# Phase-controlled lattice switching in four-beam interference

Two opposed pairs of coherent plane waves expose a square array of holes whose period and orientation depend on one combination of the four beam phases. The first derivation in this section is **wrong**: it assumes that four phases can always be absorbed by a translation, and so it loses that combination. Its answer fails a direct test, the failure is traced to one line, and the mended derivation supplies the missing dependence.

## Beams and conventions

Four monochromatic, mutually coherent scalar plane waves of equal amplitude travel in a uniform, lossless medium of refractive index 1. The time factor is $e^{-i\omega t}$, the wavelength is $\lambda$, and $k=2\pi/\lambda$. Each beam makes an angle $\theta$, with $0<\theta<\pi/2$, to the wafer normal $z$. With $q=k\sin\theta$ and $k_z=k\cos\theta$, the wave vectors are

$$
\mathbf k_{1,2}=(\pm q,\,0,\,k_z),\qquad \mathbf k_{3,4}=(0,\,\pm q,\,k_z). \tag{1}
$$

Beams 1 and 2 form the $x$ pair, and beams 3 and 4 form the $y$ pair. The field and the intensity are

$$
E(\mathbf r)=\sum_{j=1}^{4}e^{i(\mathbf k_j\cdot\mathbf r+\alpha_j)},\qquad I=|E|^2, \tag{2}
$$

so that $I$ is measured in units of the intensity of one beam. An extra path $\ell$ in beam $j$ adds $k\ell$ to its phase $\alpha_j$. Angle brackets denote an average over the wafer plane.

The image is recorded in the plane $z=0$, which is taken to reflect nothing. The resist is a threshold model: a hole opens wherever $I>I_t$, with $4<I_t<8$. The *width* of a hole is its chord through the centre, parallel to $x$. The *period* of an image is the length of the shortest translation in the wafer plane that leaves it unchanged.

The exposure to be predicted is a contact-hole test pattern with $\lambda$ = 193 nm and $\sin\theta$ = 0.6. The threshold has the assumed value $I_t$ = 6, and all hole widths below belong to this model resist. Beam 4 travels half a wavelength farther than the other three, an extra path of 96.5 nm, so that

$$
(\alpha_1,\alpha_2,\alpha_3,\alpha_4)=(0,0,0,\pi).
$$

## The wrong attempt

**The argument under this heading contains a false step, and its conclusion is wrong.**

*Step 1.* Moving the origin to a point $\mathbf d$ replaces each phase $\alpha_j$ by $\alpha_j+\mathbf k_j\cdot\mathbf d$.

*Step 2.* A phase $\chi$ common to all beams drops out of $|E|^2$. The four phases can therefore be removed if $\mathbf d$ and $\chi$ satisfy

$$
\alpha_j+\mathbf k_j\cdot\mathbf d-\chi=0\pmod{2\pi},\qquad j=1,\dots,4. \tag{3}
$$

*Step 3.* These are four linear equations for the four unknowns $d_x$, $d_y$, $d_z$ and $\chi$. Hence they have a solution whatever the phases are, and we may put every $\alpha_j$ equal to zero.

*Step 4.* With positions measured from the new origin, the field is $2e^{ik_zz}(\cos qx+\cos qy)$ up to a constant phase, and

$$
I_{\rm wrong}=4(\cos qx+\cos qy)^2\qquad\text{(wrongly claimed for all phases).} \tag{4}
$$

*Step 5.* This image reaches its maximum of 16 where the two cosines are both $+1$ or both $-1$, that is, at $(x,y)=(m,n)\,\pi/q$ with integers $m$ and $n$ of even sum. These points form a square lattice turned by $\pi/4$ from the axes. Along $y=0$ the edge of a hole obeys $2(1+\cos qx)=\sqrt{I_t}$. The period and the width are then

$$
P_{\rm wrong}=\frac{\lambda}{\sqrt2\,\sin\theta},\qquad
w_{\rm wrong}=\frac{2}{q}\arccos\!\left(\frac{\sqrt{I_t}}{2}-1\right). \tag{5}
$$

*Wrong answer.* The test pattern consists of holes 138 nm wide on a diagonal lattice of period 227 nm. The half-wave delay of beam 4 displaces this pattern and does nothing else, so the path lengths of the beams have no influence on hole size or hole count.

## The symptom

A check of the mean intensity does not expose the error. The four transverse wave vectors are distinct, so every cross term in $|E|^2$ averages to zero and $\langle I\rangle=4$ for any phases. Equation (4) also has the mean 4.

The maximum of the image is a sharper test, because a translation cannot change it. Insert the phases $(0,0,0,\pi)$ directly in Eq. (2). At $z=0$ the $x$ pair sums to $2\cos qx$ and the $y$ pair to $e^{iqy}-e^{-iqy}=2i\sin qy$. One sum is real and the other imaginary, so their intensities add:

$$
I=4\left(\cos^2qx+\sin^2qy\right)\le 8. \tag{6}
$$

The attempt promises points of intensity 16, and the true image has none. An intensity of 16 requires four unit phasors to point the same way, whereas here the resultants of the two pairs stand at right angles wherever both are nonzero.

The geometry disagrees as well. The image (6) repeats after a shift of $\pi/q$ along either axis, while that shift carries each maximum of Eq. (4) to a zero. The true exposure thus has twice as many holes per unit area as predicted, in rows parallel to the axes.

There is also a warning inside the attempt. Step 3 counts $d_z$ among the unknowns that adjust the phases, yet the intensity in Eq. (4) does not depend on $z$. A shift that cannot change the image cannot serve to bring one image into the form of another.

## The faulty line

Steps 1 and 2 are correct, and Steps 4 and 5 follow once the phases are zero. The fault is in **Step 3**. A square linear system is solvable for every right-hand side if and only if its determinant is nonzero, and the attempt never checks this. Written out with integers $m_j$, Eq. (3) is

$$
\begin{pmatrix}
q&0&k_z&-1\\
-q&0&k_z&-1\\
0&q&k_z&-1\\
0&-q&k_z&-1
\end{pmatrix}
\begin{pmatrix}d_x\\ d_y\\ d_z\\ \chi\end{pmatrix}
=
\begin{pmatrix}2\pi m_1-\alpha_1\\ 2\pi m_2-\alpha_2\\ 2\pi m_3-\alpha_3\\ 2\pi m_4-\alpha_4\end{pmatrix}. \tag{7}
$$

The third column is $-k_z$ times the fourth, so the determinant vanishes. A shift along $z$ adds the same phase to all four beams, and the attempt has counted this one freedom twice. The minor formed from the first three rows and the columns of $d_x$, $d_y$ and $\chi$ equals $2q^2$, so the rank is 3. Three phases can be removed, and one combination remains.

To find it, subtract the first two equations from the sum of the last two. The left side vanishes, because $\mathbf k_1+\mathbf k_2=\mathbf k_3+\mathbf k_4$. The quantity

$$
\phi=\tfrac12\left(\alpha_3+\alpha_4-\alpha_1-\alpha_2\right) \tag{8}
$$

is therefore unchanged by any translation and by any common phase. It is the mean phase of the $y$ pair relative to that of the $x$ pair. The right side of the same combination must vanish too, which gives $\phi=\pi(m_3+m_4-m_1-m_2)$. Since the rank is 3, this is the sole condition: Eq. (3) has a solution if and only if $\phi$ is a multiple of $\pi$. The test exposure has $\phi=\pi/2$, so the origin invoked in Step 4 does not exist.

The geometric cause appears when the first row is subtracted from the others. For four arbitrary beams the determinant then equals, up to sign, the triple product of $\mathbf k_2-\mathbf k_1$, $\mathbf k_3-\mathbf k_1$ and $\mathbf k_4-\mathbf k_1$. Step 3 is thus valid when the tips of the four wave vectors do not lie in one plane. Beams with a common angle of incidence have their tips in a plane of constant $k_z$ and violate this condition. If the $y$ pair had different components $q'$ and $k_z'$, the determinant would be $4qq'(k_z-k_z')$, and a shift $d_z$ would change $\phi$ by $(k_z'-k_z)d_z$. For the beams of Eq. (1) that change is zero.

## The mended derivation

### The image

Remove the phases that can be removed and keep the remaining one. Define the shifted, dimensionless coordinates

$$
X=qx+\tfrac12(\alpha_1-\alpha_2),\qquad Y=qy+\tfrac12(\alpha_3-\alpha_4).
$$

The $x$ pair sums to $2e^{i(\alpha_1+\alpha_2)/2}\cos X$ and the $y$ pair to $2e^{i(\alpha_3+\alpha_4)/2}\cos Y$, each multiplied by $e^{ik_zz}$. Hence

$$
E=2\,e^{ik_zz+i(\alpha_1+\alpha_2)/2}\left(\cos X+e^{i\phi}\cos Y\right),
$$

and the intensity is

$$
\boxed{\,I=4\left[\cos^2X+\cos^2Y+2\cos\phi\,\cos X\cos Y\right].} \tag{9}
$$

The phase difference within each pair positions the pattern, and $\phi$ sets its shape. For $\phi=0$, Eq. (9) reduces to the form of Eq. (4). For the test exposure, $\phi=\pi/2$ and $Y=qy-\pi/2$, and it reduces to Eq. (6).

Equation (9) is even in $\phi$, and adding $\pi$ to $\phi$ has the same effect as adding $\pi$ to $X$. Every image is therefore a translate of one with $0\le\phi\le\pi/2$. We use this range from here on and write $c=\cos\phi$, so that $0\le c\le1$.

### The two lattices

Expanding the products in Eq. (9) gives the Fourier series

$$
I=4+2\cos2X+2\cos2Y+4c\left[\cos(X+Y)+\cos(X-Y)\right]. \tag{10}
$$

The terms in $2X$ and $2Y$ come from interference within a pair. The diagonal terms come from interference between the pairs, and each is produced twice. For example, $\mathbf k_1-\mathbf k_3$ and $\mathbf k_4-\mathbf k_2$ both equal $(q,-q,0)$. The coefficient of $e^{iq(x-y)}$ in the intensity is consequently a sum of two phasors, with modulus

$$
\left|e^{i(\alpha_1-\alpha_3)}+e^{i(\alpha_4-\alpha_2)}\right|=2|\cos\phi|.
$$

A translation moves these two sets of fringes together and cannot alter their relative position. At $\phi=0$ they coincide, and at $\phi=\pi/2$ the bright fringes of one fill the dark fringes of the other.

A shift $(\Delta X,\Delta Y)$ leaves the image unchanged if and only if it leaves each Fourier term unchanged. The terms in $2X$ and $2Y$ require $(\Delta X,\Delta Y)=(m\pi,n\pi)$. For $c\ne0$ the diagonal terms require in addition that $m+n$ be even. The primitive translations in the wafer plane are then $(\pi/q)(1,\pm1)$. For $c=0$ the second requirement disappears, and they are $(\pi/q)(1,0)$ and $(\pi/q)(0,1)$. The period is

$$
P=\begin{cases}
\dfrac{\lambda}{\sqrt2\,\sin\theta}, & 0\le\phi<\pi/2,\ \text{lattice turned by }\pi/4,\\[2ex]
\dfrac{\lambda}{2\sin\theta}, & \phi=\pi/2,\ \text{lattice along the axes.}
\end{cases} \tag{11}
$$

This is the lattice switch. It takes place at fixed wavelength and fixed beam directions. By Eq. (8), an extra path $\ell$ in beam 4 alone gives $\phi=\pi\ell/\lambda$, so half a wavelength of path carries the image from the form with $\phi=0$ to the form with $\phi=\pi/2$.

### Two families of peaks

The period changes abruptly, but the intensity changes continuously. Call the points $(X,Y)=(m\pi,n\pi)$ A sites when $m+n$ is even and B sites when it is odd. Around a site put $X=m\pi+u$ and $Y=n\pi+v$. Then

$$
I=4\left[\cos^2u+\cos^2v\pm2c\cos u\cos v\right], \tag{12}
$$

with the upper sign for A and the lower for B. To second order in $u$ and $v$ this is $4(1\pm c)(2-u^2-v^2)$. The A sites are thus maxima throughout the range, and the B sites are maxima for every $\phi>0$ in it. Their heights are

$$
I_A=8(1+c),\qquad I_B=8(1-c),\qquad \frac{I_B}{I_A}=\tan^2\frac{\phi}{2}. \tag{13}
$$

The sum $I_A+I_B$ is 16 for every phase. As $\phi$ grows, the B peaks rise from zero at the expense of the A peaks, and the shorter period appears when the two heights become equal.

### Printed holes

Give each site the square cell $|u|,|v|\le\pi/2$. On the boundary of a cell one of the cosines in Eq. (12) vanishes, so $I\le4<I_t$ there and holes in neighbouring cells cannot merge. Inside the cell, Eq. (12) is a convex quadratic function of $\cos u$ and $\cos v$, which both range from 0 to 1. Its largest value lies at a corner of that range and is the greater of 4 and $8(1\pm c)$. A cell therefore prints if and only if the intensity at its centre exceeds $I_t$.

The A sites print at every phase, since $I_A\ge8>I_t$. The B sites print when $8(1-c)>I_t$, that is, for

$$
\phi>\phi_B=\arccos\!\left(1-\frac{I_t}{8}\right). \tag{14}
$$

To obtain the widths, set $v=0$ and $I=I_t$ in Eq. (12):

$$
\cos^2u\pm2c\cos u+1-\frac{I_t}{4}=0.
$$

The product of the two roots for $\cos u$ is $1-I_t/4$, which is negative. The positive root is the one that belongs to the cell, and the width $2u/q$ is

$$
w_{A,B}=\frac{2}{q}\arccos\!\left(\mp\cos\phi+\sqrt{\frac{I_t}{4}-\sin^2\phi}\,\right). \tag{15}
$$

The upper sign again refers to A, and the formula for B applies when $\phi>\phi_B$. At $\phi=0$ the width $w_A$ equals $w_{\rm wrong}$. The attempt has described this special case and claimed it for all phases.

## The size of the error

### The test exposure

For the half-wave delay in beam 4, Eqs. (11), (13) and (15) with $\phi=\pi/2$ give the following comparison. In both columns the hole density is the inverse square of the period.

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Lattice directions | diagonals | $x$ and $y$ axes |
| Period (nm) | 227 | 161 |
| Holes per cm² | 1.93 × 10⁹ | 3.87 × 10⁹ |
| Peak intensity | 16 | 8 |
| Hole width (nm) | 138 | 80.4 |

The attempt overstates the period by a factor $\sqrt2$, or 41.4 percent, and the hole width by 71.1 percent. It doubles the peak intensity and misses half of the holes. At the assumed threshold the true holes are half a period wide, so holes and spaces are equal along the axes.

### Intermediate phases

The next table follows the pattern as the extra path $\ell$ in beam 4 grows from zero to half a wavelength. The attempt predicts the intensities and widths of the first row for every $\ell$.

| $\phi$ (degrees) | $\ell$ (nm) | $I_A$ | $I_B$ | $w_A$ (nm) | $w_B$ (nm) |
|---|---|---|---|---|---|
| 0 | 0 | 16 | 0 | 138 | closed |
| 30 | 32.2 | 14.9 | 1.07 | 135 | closed |
| 60 | 64.3 | 12 | 4 | 122 | closed |
| 80 | 85.8 | 9.39 | 6.61 | 101 | 45.8 |
| 85 | 91.1 | 8.70 | 7.30 | 91.7 | 66.0 |
| 90 | 96.5 | 8 | 8 | 80.4 | 80.4 |

By Eq. (14) the B holes open at 75.5 degrees, which corresponds to an extra path of 81.0 nm. Below this phase the attempt gives the right number of holes on the right lattice. Its width error begins at second order in $\phi$, because Eq. (15) is smooth and even about $\phi=0$, and at 30 degrees it amounts to 2.13 percent. A count of the holes in such an exposure would not reveal the fault. Between $\phi_B$ and $\pi/2$ the print is a checkerboard of large and small holes, which no translate of Eq. (4) can produce.

A B peak grows midway between the A peaks as $\phi$ increases, at the very place where the attempt predicts darkness. The curves show Eq. (9) along the row $Y=0$ for $\lambda$ = 193 nm and $\sin\theta$ = 0.6. The new peak is still below the threshold $I_t$ = 6 at 60 degrees, exceeds it at 80 degrees, and at 90 degrees matches the lowered A peaks, so that the row repeats every 161 nm.

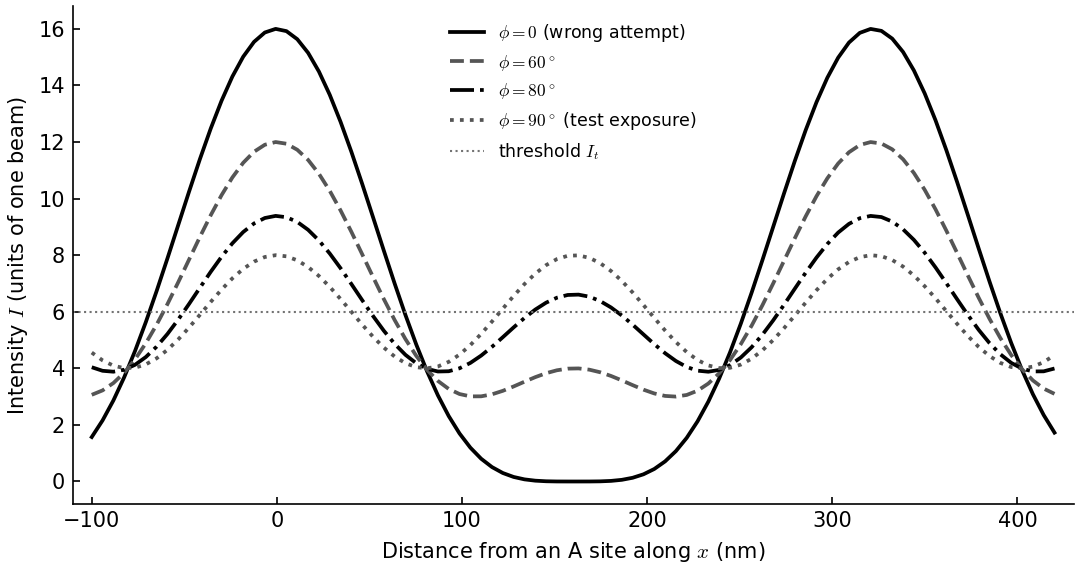

### The error that remains after the best translation

A measure of the error that needs no resist model is the mean square difference between the true image and the wrong one, with the latter free to slide. Write Eq. (4) in the coordinates $X,Y$ and displace it by $(\xi,\eta)$. It is then Eq. (10) with $c=1$ and shifted arguments. Orthogonality of the Fourier terms gives

$$
\langle I^2\rangle=20+16c^2,\qquad \langle I_{\rm wrong}^2\rangle=36,
$$

$$
\langle I\,I_{\rm wrong}\rangle=16+2\cos2\xi+2\cos2\eta+16c\cos\xi\cos\eta .
$$

Combining the three averages yields

$$
\left\langle(I-I_{\rm wrong})^2\right\rangle=16(1-c)^2+8\sin^2\xi+8\sin^2\eta+32c\,(1-\cos\xi\cos\eta). \tag{16}
$$

No term is negative, and the last three vanish at $\xi=\eta=0$. The smallest root-mean-square error that any translation can achieve is therefore $4(1-\cos\phi)$. For the test exposure it equals 4, the whole mean intensity of the image.

### The path tolerance that the attempt misses

The attempt places no demand on the path lengths, whereas the dense lattice requires its two families of holes to match. Put $\phi=\pi/2-\delta$, so that $c=\sin\delta$. In Eq. (15) the square root has no term linear in $\delta$, and the argument of the arccosine is $\sqrt{I_t/4-1}\mp\delta$ to first order. A path error of magnitude $\Delta\ell$ in one beam gives $\delta=k\,\Delta\ell/2$. Differentiating the arccosine, we find to first order

$$
w_A-w_B=\frac{4\,\delta}{q\sqrt{2-I_t/4}}=\frac{2\,\Delta\ell}{\sin\theta\,\sqrt{2-I_t/4}}. \tag{17}
$$

For the test pattern, each nanometre of path error separates the widths of neighbouring holes by 4.71 nm. If they are to agree within 4 nm, Eq. (17) limits the path error to 0.849 nm, or the error in $\phi$ to 0.791 degrees. Solving Eq. (15) without linearisation gives a limit of 0.848 nm. For four coherent scalar plane waves of equal amplitude and the assumed threshold, this is the accuracy with which the half-wave delay must be held to print the lattice of period 161 nm with holes matched to that tolerance.